# Limits and scaling of the effective potential of a double well

## The constrained minimum

**Student:** A double well has a hump. How can its effective potential be convex?

**Lecturer:** Take $H=p^2/2m+V(x)$ in one dimension, with $V$ smooth and growing faster than $|x|$. Define, over normalised states,

$$V_{\rm eff}(X)=\min_{\langle x\rangle=X}\langle\psi|H|\psi\rangle .$$

Apply a constant force $f$, and let $E_n(f)$ and $|n_f\rangle$ be the discrete, nondegenerate levels and eigenstates of $H_f=H-fx$. Any state with mean position $X$ obeys

$$\langle H\rangle=\langle H_f\rangle+fX\ge E_0(f)+fX,$$

with equality for the ground state of $H_f$. By the Hellmann–Feynman theorem and second-order perturbation theory, that state has

$$X=-E_0'(f),\qquad \chi(f)\equiv\frac{dX}{df}=2\sum_{n>0}\frac{|\langle n_f|x|0_f\rangle|^2}{E_n(f)-E_0(f)}>0 .$$

Trial states placed arbitrarily far out make the slope of $E_0(f)$ unbounded in both directions, so each $X$ belongs to one force. Hence

$$V_{\rm eff}(X)=\max_f\,[E_0(f)+fX],\qquad V_{\rm eff}'=f,\qquad V_{\rm eff}''=\frac1{\chi(f)}>0 .$$

**Student:** But $X=0$ puts the particle on top of the barrier.

**Lecturer:** The constraint fixes the mean. An equal superposition of left and right packets has $X=0$ while its weight sits in the wells.

## Dimensions and barrier depth

**Student:** Take $V=V_0(x^2/a^2-1)^2$. Must I vary $m$, $V_0$ and $a$ separately?

**Lecturer:** With $\hbar$ they make four quantities in three dimensions, leaving one dimensionless group. Put $y=x/a$:

$$\frac H{V_0}=-\frac{\eta^2}2\partial_y^2+(y^2-1)^2,\qquad \eta=\frac{\hbar}{a\sqrt{mV_0}} .$$

So $V_{\rm eff}/V_0$ depends on $X/a$ and $\eta$. The well frequency obeys $m\omega^2=8V_0/a^2$, and the harmonic zero-point energy $\hbar\omega/2=\sqrt2\,\eta V_0$ reaches the barrier top at $\eta=1/\sqrt2$. This marks the crossover between deep and shallow wells.

Levels and states written without $f$ will refer to zero force. Define $\Delta=E_1-E_0$, $\bar E=(E_0+E_1)/2$ and the dipole length $d=\langle0|x|1\rangle$, with phases chosen to make $d>0$.

**Student:** At large $\eta$ the kinetic term wins, so I drop the potential.

**Lecturer:** Then nothing confines the particle. Rescale with $y=\eta^{1/3}z$:

$$\frac H{V_0}=1+\eta^{4/3}\left[K-2\eta^{-2/3}z^2\right],\qquad K=-\tfrac12\partial_z^2+z^4 .$$

The curvature $V_{\rm eff}''(0)$, an energy over a squared length, scales as $V_0\eta^{2/3}/a^2$. First-order perturbation theory in the $z^2$ term gives

$$\Delta\simeq V_0\left(c_0\eta^{4/3}-c_1\eta^{2/3}\right).$$

Here $c_0$ is the lowest gap of $K$, and $c_1=2(\langle z^2\rangle_1-\langle z^2\rangle_0)$ in its two lowest states. Diagonalising $K$ gives $c_0$ = 1.73 and $c_1$ = 0.857.

**Student:** And at small $\eta$?

**Lecturer:** The tunnelling path has Euclidean action $\hbar s$, and the one-instanton formula for the quartic well gives, to leading order for $s\gg1$,

$$s=\frac1\hbar\int_{-a}^{a}\sqrt{2mV}\,dx=\frac{4\sqrt2}{3\eta},\qquad \Delta\simeq2\hbar\omega\sqrt{\frac{6s}\pi}\,e^{-s}.$$

The length $d$ is the centre of the right-hand packet $(|0\rangle+|1\rangle)/\sqrt2$. Put $y=1+\xi$ in that well. Zero mean force requires $8\langle\xi\rangle+12\langle\xi^2\rangle=0$ at lowest order, and the harmonic variance is $\langle\xi^2\rangle=\eta/(4\sqrt2)$. Therefore

$$d\simeq a\left(1-\frac{3\eta}{8\sqrt2}\right).$$

## Displacement and bias

**Student:** That still gives me no curve.

**Lecturer:** For a deep well, restrict the states to the lowest doublet. In the basis $|R\rangle,|L\rangle=(|0\rangle\pm|1\rangle)/\sqrt2$, with Pauli matrices $\sigma_x$ and $\sigma_z$, parity gives $x=d\sigma_z$, and $H=\bar E-\tfrac12\Delta\sigma_x$. The state $\cos(\theta/2)|R\rangle+e^{i\phi}\sin(\theta/2)|L\rangle$, with $0\le\theta\le\pi$, has $X=d\cos\theta$ and energy $\bar E-\tfrac12\Delta\sin\theta\cos\phi$. The minimum lies at $\phi=0$:

$$V_2(X)=\bar E-\frac\Delta2\sqrt{1-\frac{X^2}{d^2}},\qquad |X|\le d .$$

Restricting the states cannot lower a minimum, so $E_0\le V_{\rm eff}\le V_2\le\bar E$ on this interval. The full effective potential varies there by at most $\Delta/2$, and its bottom flattens exponentially with $s$.

With $u=X/d$ and $w=1-|u|$, expanding the root gives

$$V_2\simeq E_0+\frac\Delta4u^2+\frac\Delta{16}u^4\quad(|u|\ll1),$$

$$V_2\simeq\bar E-\Delta\sqrt{\frac w2}\left(1-\frac w4\right)\quad(w\ll1).$$

**Student:** Suppose my wells differ in energy by $\varepsilon$.

**Lecturer:** Model that by adding $\varepsilon x/2d$ to $H$. The constraint turns it into $\varepsilon X/2d$, which leaves the curvature at fixed $X$ unchanged. Force and asymmetry combine into one bias, $b=(2fd-\varepsilon)/\Delta$. Setting the slope equal to $f$ gives

$$u=\frac b{\sqrt{1+b^2}},\qquad \chi_2=\frac{\chi_0}{(1+b^2)^{3/2}},\qquad \chi_0=\frac{2d^2}\Delta .$$

For small bias, $\chi_2\simeq\chi_0(1-3b^2/2)$. For large bias, $\chi_2\simeq\chi_0|b|^{-3}[1-3/(2b^2)]$ and $w\simeq1/(2b^2)$. The leading terms cross at $|b|=1$, and the susceptibility is halved at $|b|=\sqrt{2^{2/3}-1}$ = 0.766.

## The discarded levels

**Student:** You threw away infinitely many levels. Why should I trust $\chi_0$?

**Lecturer:** Bound their contribution at $f=\varepsilon=0$. The $n=1$ term of $\chi$ is $\chi_0$, and parity removes even $n$. For the rest, use $1/(E_n-E_0)\le(E_n-E_0)/(E_3-E_0)^2$ and the Thomas–Reiche–Kuhn sum rule, $\sum_n(E_n-E_0)|\langle n|x|0\rangle|^2=\hbar^2/2m$. Then

$$0\le\frac{\chi(0)}{\chi_0}-1\le B\equiv\frac{\hbar^2\Delta}{2md^2(E_3-E_0)^2}.$$

**Student:** Yet $V_2$ has infinite slope at $|X|=d$, although you showed that a finite force reaches every $X$.

**Lecturer:** The doublet saturates, while the full particle can still shift within its well. Model that shift by adding to $\chi_2$ the constant susceptibility $1/m\omega^2$ of one harmonic well. For $\chi_0m\omega^2\gg1$ the two contributions are equal at

$$|b|\simeq b_e=(\chi_0m\omega^2)^{1/3}.$$

The crossover occupies a layer of relative width of order $b_e^{-2}$ around $|X|=d$. Beyond it the curvature of this model levels off at $m\omega^2$.

## Temperature

**Student:** Does heating spoil the minimum principle?

**Lecturer:** It turns it into one for density matrices. With $\beta=1/k_BT$, the path integral over periodic paths defines a free energy $F(f)$:

$$e^{-\beta F}=\oint\mathcal Dx\,\exp\left[-\frac1\hbar\int_0^{\beta\hbar}\left(\tfrac12m\dot x^2+V-fx\right)d\tau\right].$$

By the Gibbs variational principle, the minimum of ${\rm Tr}\,\rho H+k_BT\,{\rm Tr}\,\rho\ln\rho$ over density matrices with ${\rm Tr}\,\rho x=X$ is $\max_f[F(f)+fX]$. A maximum of linear functions of $X$ is convex.

For $k_BT\ll E_2-E_0$ we keep the doublet, which gives

$$F=\bar E-k_BT\ln\left[2\cosh\left(\tfrac12\beta\Delta\sqrt{1+b^2}\right)\right].$$

At $b=0$ the inverse curvature is $\chi_T=-F''(f)=\chi_0\tanh(\beta\Delta/2)$, with limits

$$\chi_T\simeq\chi_0\left(1-2e^{-\beta\Delta}\right)\quad(\beta\Delta\gg1),$$

$$\chi_T\simeq\frac{d^2}{k_BT}\left(1-\frac{(\beta\Delta)^2}{12}\right)\quad(\beta\Delta\ll1).$$

The leading terms cross at $T_*=\Delta/2k_B$. Well above it, the curvature approaches $k_BT/d^2$, and $\Delta$ drops out at leading order.

## A model defect in amorphous SiO₂

**Student:** Where do these crossovers lie for a tunnelling defect in silica?

**Lecturer:** Assume that one oxygen atom, of mass 16 amu, moves in the symmetric quartic well. Take the assumed model parameters $a$ = 0.3 Å and $V_0$ = 60 meV, and an assumed charge $q$ of 1 elementary charge, so that a local electric field $\mathcal E$ exerts the force $q\mathcal E$. Then $\eta$ = 0.220 and $s$ = 8.57, on the deep side of the crossover. Numerical diagonalisation gives these values for the model:

| Quantity | Value |
|---|---|
| Splitting $\Delta$ | 0.0499 meV |
| Dipole length $d$ | 0.280 Å |
| Central curvature $1/\chi_0$ | 3.19 × 10⁻⁴ eV/Å² |
| Single-well curvature $m\omega^2$ | 5.33 eV/Å² |
| Field for $b=1$, $\Delta/2qd$ | 8.92 × 10⁵ V/m |
| Edge crossover $b_e$ | 25.6 |
| Thermal crossover $T_*$ | 0.290 K |
| $(E_2-E_0)/k_B$ | 352 K |

The small-$\eta$ formulas give 0.0572 meV for $\Delta$ and 0.283 Å for $d$. At 4 K the ratio $\chi_T/\chi_0$ has fallen to 0.0723.

**Student:** And how does the square root compare with the full Hamiltonian?

**Lecturer:** At zero temperature and zero force, the full susceptibility exceeds $\chi_0$ by a fraction of at most $B$ = 7.8 × 10⁻⁵. At $b=1$, the full $V_{\rm eff}-E_0$ is 0.14647 $\Delta$, against 0.14648 $\Delta$ from $V_2$ at the same $X$. At $b=b_e$, the full susceptibility is 2.3 times $\chi_2$, so the discarded levels there contribute as much as the doublet, to within a factor of two.

Compare the doublet susceptibility $\chi_2$ with the sum $\chi_2+1/m\omega^2$, both plotted in units of $\chi_0$ against the bias for this defect, with $\eta$ = 0.220 at zero temperature. The curves turn over together near $b=1$ and fall as $b^{-3}$, then part around $b_e$ = 25.6, beyond which the sum levels off at the single-well value of 6.0 × 10⁻⁵ $\chi_0$ while $\chi_2$ keeps falling. The point marks the result of the full Hamiltonian at $b_e$, which lies slightly above the sum.

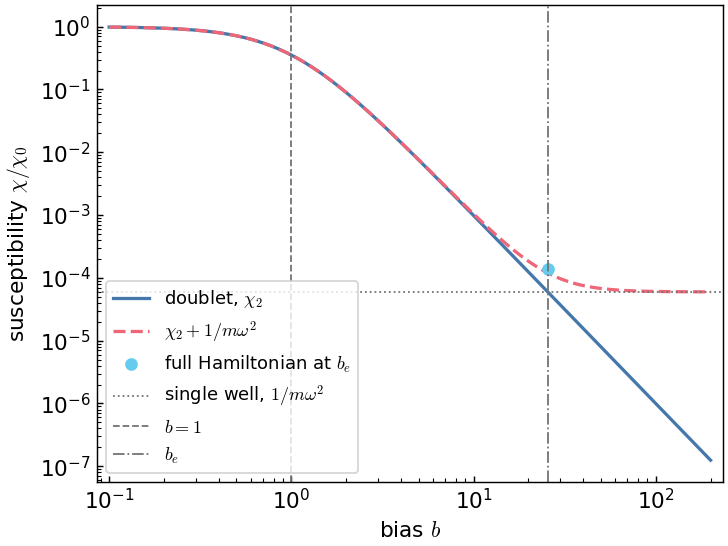

